\section*{Late resistance rise of a bump with a pancake void}

\subsection*{1. Result}

A trace of width $W$ and sheet resistance $R_s$ feeds a bump through a contact of length $L$. A flat void of length $a$ grows from the edge where the trace current reaches the contact. The resistance rises by
\begin{equation}
\Delta R(a)=\frac{R_s a}{W}+\frac{R_s L_T}{W}\left[\coth\frac{L-a}{L_T}-\coth\frac{L}{L_T}\right],
\qquad L_T=\sqrt{\frac{r_c}{R_s}},
\label{main}
\end{equation}
where $r_c$ is the specific contact resistance (resistance times area) and $L_T$ is the transfer length. As $a\to L$, the rise diverges as $r_c/[W(L-a)]$.

\subsection*{2. Premises and conventions}

\begin{enumerate}
\item The coordinate $x$ runs along the trace. The contact occupies $0\le x\le L$ and the full width $W$.
\item The current is steady. The trace potential $V(x)$ depends on $x$ alone, and $R_s$ is uniform.
\item The bump side of the interface is an equipotential. It is the zero of $V$.
\item Where the interface is bonded, the current density into the bump is $j=V/r_c$, with uniform $r_c$.
\item The void occupies $0<x<a$, with $0\le a<L$, and spans the width. No current crosses it. The trace above it keeps its width and sheet resistance.
\item The current $I_0$ enters the contact region at $x=0$. No current passes along the trace beyond $x=L$.
\item Temperature and material parameters stay fixed while $a$ changes.
\end{enumerate}

$I(x)$ denotes the trace current in the $+x$ direction. The contact resistance is $R(a)=V(0)/I_0$, measured from the trace at $x=0$ to the bump. It includes the trace above the contact. The rise is $\Delta R(a)=R(a)-R(0)$.

\subsection*{3. Balance equations}

A trace element of length $dx$ has resistance $R_s\,dx/W$. Ohm's law gives
\begin{equation}
\frac{dV}{dx}=-\frac{R_s}{W}I .
\label{ohm}
\end{equation}
An element of the bonded interface has area $W\,dx$ and carries the current $WV\,dx/r_c$ into the bump. Charge conservation gives
\begin{equation}
\frac{dI}{dx}=
\begin{cases}
0, & 0<x<a,\\[2pt]
-\dfrac{W}{r_c}V, & a<x<L .
\end{cases}
\label{charge}
\end{equation}
Both $V$ and $I$ are continuous at $x=a$: a jump in $V$ would need an infinite trace current, and a jump in $I$ would need a finite current through zero area.

\subsection*{4. Bonded part}

Differentiate (\ref{ohm}) and insert the second line of (\ref{charge}):
\begin{equation}
\frac{d^2V}{dx^2}=\frac{R_s}{r_c}V=\frac{V}{L_T^2},\qquad a<x<L .
\end{equation}
The general solution is
\begin{equation}
V(x)=A\cosh\frac{L-x}{L_T}+B\sinh\frac{L-x}{L_T}.
\end{equation}
From (\ref{ohm}), $I=-(W/R_s)\,dV/dx$, so
\begin{equation}
I(x)=\frac{W}{R_sL_T}\left[A\sinh\frac{L-x}{L_T}+B\cosh\frac{L-x}{L_T}\right].
\end{equation}
The end condition $I(L)=0$ gives $B=0$. The trace loses no current above the void, so $I(a)=I_0$. This fixes
\begin{equation}
A=\frac{R_sL_TI_0}{W\sinh[(L-a)/L_T]} .
\end{equation}
Hence, in the bonded part,
\begin{equation}
V(x)=\frac{R_sL_TI_0}{W}\,\frac{\cosh[(L-x)/L_T]}{\sinh[(L-a)/L_T]},\qquad
I(x)=I_0\,\frac{\sinh[(L-x)/L_T]}{\sinh[(L-a)/L_T]} .
\label{sol}
\end{equation}
At the void front,
\begin{equation}
\frac{V(a)}{I_0}=\frac{R_sL_T}{W}\coth\frac{L-a}{L_T}.
\label{front}
\end{equation}

\subsection*{5. Voided part and total rise}

For $0<x<a$ the current is $I_0$. Integration of (\ref{ohm}) gives
\begin{equation}
V(0)-V(a)=\frac{R_sa}{W}I_0 .
\end{equation}
Add (\ref{front}):
\begin{equation}
R(a)=\frac{R_sa}{W}+\frac{R_sL_T}{W}\coth\frac{L-a}{L_T}.
\label{Ra}
\end{equation}
For the intact contact, $a=0$ and
\begin{equation}
R_0\equiv R(0)=\frac{R_sL_T}{W}\coth\frac{L}{L_T}.
\label{R0}
\end{equation}
The difference of (\ref{Ra}) and (\ref{R0}) is (\ref{main}). The first term is the detour along the trace above the void. The second is the loss of contact length.

\subsection*{6. Check by Joule heat}

In the bonded part, (\ref{ohm}) and (\ref{charge}) give
\begin{equation}
-\frac{d(VI)}{dx}=\frac{R_s}{W}I^2+\frac{W}{r_c}V^2 .
\end{equation}
The right side is the heat per length in the trace and in the interface. Write $u=(L-a)/L_T$ and $\xi=(L-x)/L_T$. With (\ref{sol}) and $r_c=R_sL_T^2$, the heat in the bonded part is
\begin{equation}
\frac{R_sL_TI_0^2}{W\sinh^2u}\int_0^u\left(\sinh^2\xi+\cosh^2\xi\right)d\xi
=\frac{R_sL_TI_0^2}{W\sinh^2u}\,\frac{\sinh 2u}{2}
=\frac{R_sL_TI_0^2}{W}\coth u .
\end{equation}
The trace above the void adds $R_saI_0^2/W$. The sum is $I_0^2R(a)$, in agreement with (\ref{Ra}).

\subsection*{7. Why the rise is late}

Since $d(\coth z)/dz=-1/\sinh^2z$, differentiation of (\ref{main}) gives
\begin{equation}
\frac{d\,\Delta R}{da}=\frac{R_s}{W}\left[1+\frac{1}{\sinh^2u}\right]=\frac{R_s}{W}\coth^2u .
\label{slope}
\end{equation}
A second differentiation, with $du/da=-1/L_T$, gives
\begin{equation}
\frac{d^2\Delta R}{da^2}=\frac{2R_s}{WL_T}\,\frac{\coth u}{\sinh^2u}>0 .
\label{curv}
\end{equation}
So $\Delta R$ is increasing and convex. Each further step of the front costs more resistance than the step before. The slope starts at $(R_s/W)\coth^2(L/L_T)$ and grows without bound as $u\to0$.

The slope has a local meaning. By (\ref{front}), the current density into the bump at the front is
\begin{equation}
j(a)=\frac{V(a)}{r_c}=\frac{I_0}{WL_T}\coth u .
\end{equation}
Therefore
\begin{equation}
I_0^2\frac{d\,\Delta R}{da}=W r_c\,j(a)^2 .
\end{equation}
At fixed current, the added power per length of void growth equals the interface heat per length at the front. For given $I_0$, the rate of rise is thus proportional to the square of the current density at the front.

\subsection*{8. Approach to the open circuit}

Let $s=L-a$ be the remaining bonded length, so $u=s/L_T$. Two bounds on $\coth u$ are needed for $u>0$.

\emph{Lower bound.} The function $u-\tanh u$ vanishes at $u=0$ and has derivative $\tanh^2u>0$. Hence $\tanh u<u$ and $\coth u>1/u$.

\emph{Upper bound.} Let
\begin{equation}
g(u)=\left(1+\frac{u^2}{3}\right)\sinh u-u\cosh u .
\end{equation}
Then $g(0)=0$ and
\begin{equation}
g'(u)=\frac{u}{3}\left(u\cosh u-\sinh u\right)>0,
\end{equation}
because $\tanh u<u$. Hence $g(u)>0$. Division by $u\sinh u$ gives $\coth u<1/u+u/3$.

Together,
\begin{equation}
\frac1u<\coth u<\frac1u+\frac u3 .
\label{bounds}
\end{equation}
Multiply by $R_sL_T/W$ and use $R_sL_T^2=r_c$:
\begin{equation}
\frac{r_c}{Ws}<\frac{R_sL_T}{W}\coth\frac{s}{L_T}<\frac{r_c}{Ws}+\frac{R_ss}{3W}.
\label{contactbounds}
\end{equation}
The gap between the two bounds vanishes as $s\to0$. This proves the divergence $r_c/[W(L-a)]$. It is the resistance of an interface of area $Ws$ under uniform current density.

The detour term is $R_s(L-s)/W$. With (\ref{contactbounds}), the whole rise is
\begin{equation}
\Delta R=\frac{r_c}{Ws}+\frac{R_sL}{W}-R_0-\theta\,\frac{R_ss}{W},\qquad \frac23<\theta<1 .
\end{equation}
The constant $R_sL/W-R_0$ is thus the first correction to the divergent term as $s\to0$.

A second limit checks (\ref{main}). Let $R_s\to0$ at fixed $r_c$, $L$ and $a$. The remainder in (\ref{contactbounds}) and the detour term vanish, so
\begin{equation}
\Delta R\to\frac{r_c}{W}\left(\frac1{L-a}-\frac1L\right)=\frac{r_c\,a}{WL(L-a)} .
\end{equation}
This is the change of a uniformly loaded interface whose area falls from $WL$ to $W(L-a)$.

\subsection*{9. One voided bump in a daisy chain}

Take $N$ bumps in series. Each contributes $R_0+R_r$ before voiding. The remainder $R_r$ collects the bump body, its other interface and its share of the links. It is the same for each bump and independent of $a$. In a chain, current enters some bumps from the trace and leaves others into it. Reversal changes the signs of $V$ and $I$ together, so the ratio (\ref{Ra}) is unchanged.

One bump is voided. The chain resistance rises from $R_{\rm ch}=N(R_0+R_r)$ to $R_{\rm ch}+\Delta R$. The relative rise is
\begin{equation}
\frac{\Delta R}{R_{\rm ch}}=\frac{\Delta R(a)}{N(R_0+R_r)} .
\label{rel}
\end{equation}
Let failure be declared at relative rise $f$. Then $\Delta R=fN(R_0+R_r)$, and the voided unit has reached $1+fN$ times its own initial resistance.

To find the front position, put $\lambda=L/L_T$ and multiply (\ref{main}) by $W/(R_sL_T)$. With $a/L_T=\lambda-u$, the criterion becomes
\begin{equation}
\coth u-u=K,\qquad
K=\coth\lambda-\lambda+\frac{W}{R_sL_T}\,fN(R_0+R_r).
\label{crit}
\end{equation}
The left side decreases strictly in $u$. It tends to $+\infty$ as $u\to0$ and equals $\coth\lambda-\lambda<K$ at $u=\lambda$. So there is one root $u_*$ in $0<u<\lambda$. The void length at failure is
\begin{equation}
a_*=L-u_*L_T .
\end{equation}
A larger $N$ raises $K$, lowers $u_*$ and moves $a_*$ towards $L$. Dilution by intact bumps delays detection.

The root has closed bounds. By (\ref{bounds}),
\begin{equation}
\frac1{u_*}-u_*<K<\frac1{u_*}-\frac{2u_*}{3}.
\end{equation}
For $\alpha>0$, the function $1/u-\alpha u$ decreases in $u$. It equals $K$ where $\alpha u^2+Ku-1=0$, whose positive root is $2/(K+\sqrt{K^2+4\alpha})$. Setting $\alpha=1$ and $\alpha=2/3$ gives
\begin{equation}
\frac{2}{K+\sqrt{K^2+4}}<u_*<\frac{2}{K+\sqrt{K^2+8/3}} .
\label{ubounds}
\end{equation}

If the front moves at constant speed from $t=0$, then $a\propto t$. Failure is declared at the fraction $a_*/L$ of the time to the open circuit.

\subsection*{10. Numerical illustration}

A model daisy chain has 20 bumps, one of them voided. The contact length is 100 $\mu$m and the trace width is 100 $\mu$m. The failure criterion is a chain rise of 10 percent. The assumed parameters are a sheet resistance of 0.01 $\Omega$ per square, a specific contact resistance of 10⁻⁷ $\Omega\,$cm$^2$ and a remainder $R_r$ of 0.005 $\Omega$ per bump. The results belong to this model.

\emph{Initial state.} The transfer length is 31.6 $\mu$m, so $\lambda$ is 3.16. Equation (\ref{R0}) gives an $R_0$ of 3.17 m$\Omega$. The chain starts at 163 m$\Omega$.

\emph{Growth.} Equations (\ref{main}) and (\ref{rel}) give the following values. The third column is the divergent term alone.

\begin{center}
\begin{tabular}{cccc}
$a$ ($\mu$m) & $\Delta R$ (m$\Omega$) & $r_c/[W(L-a)]$ (m$\Omega$) & chain rise (percent)\\
\hline
25 & 2.54 & 1.33 & 1.56\\
50 & 5.27 & 2 & 3.22\\
75 & 9.13 & 4 & 5.58\\
98 & 56.7 & 50 & 34.7\\
\end{tabular}
\end{center}

\emph{Failure.} The criterion requires a $\Delta R$ of 16.3 m$\Omega$ from the single voided bump. Its unit then has 3 times its initial resistance. Equation (\ref{crit}) has a $K$ of 3.01 and the root $u_*$ is 0.3107. The remaining bonded length is 9.825 $\mu$m, between the bounds 9.546 $\mu$m and 9.827 $\mu$m from (\ref{ubounds}). The void length at failure is 90.2 $\mu$m.

\emph{Dilution.} If the voided unit were measured alone, $N=1$ in (\ref{crit}), the same relative criterion would be met at a void length of 8.10 $\mu$m. For a front of constant speed, the single unit fails the criterion after 8.10 percent of the time to the open circuit, and the chain after 90.2 percent.

The rise $\Delta R$ stays modest over most of the contact length and turns steeply upward only near the open circuit, where the divergent term supplies most of it. The single unit fails early on the gentle part of the curve, the chain only on the steep part. Both curves are drawn against the void length $a$ for $L$ = 100 $\mu$m, $W$ = 100 $\mu$m, $R_s$ = 0.01 $\Omega$ per square and $r_c$ = 10⁻⁷ $\Omega\,$cm$^2$, and the failure marks hold for $R_r$ = 0.005 $\Omega$ and a criterion of 10 percent, with 20 bumps in the chain.

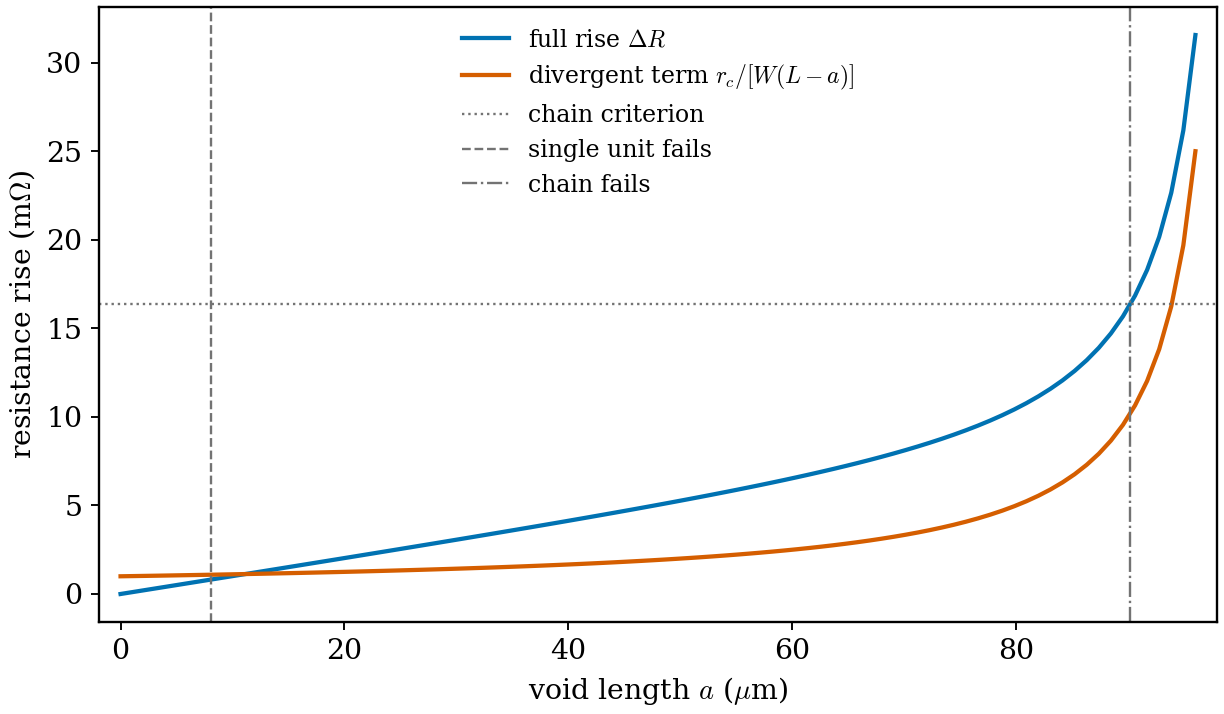

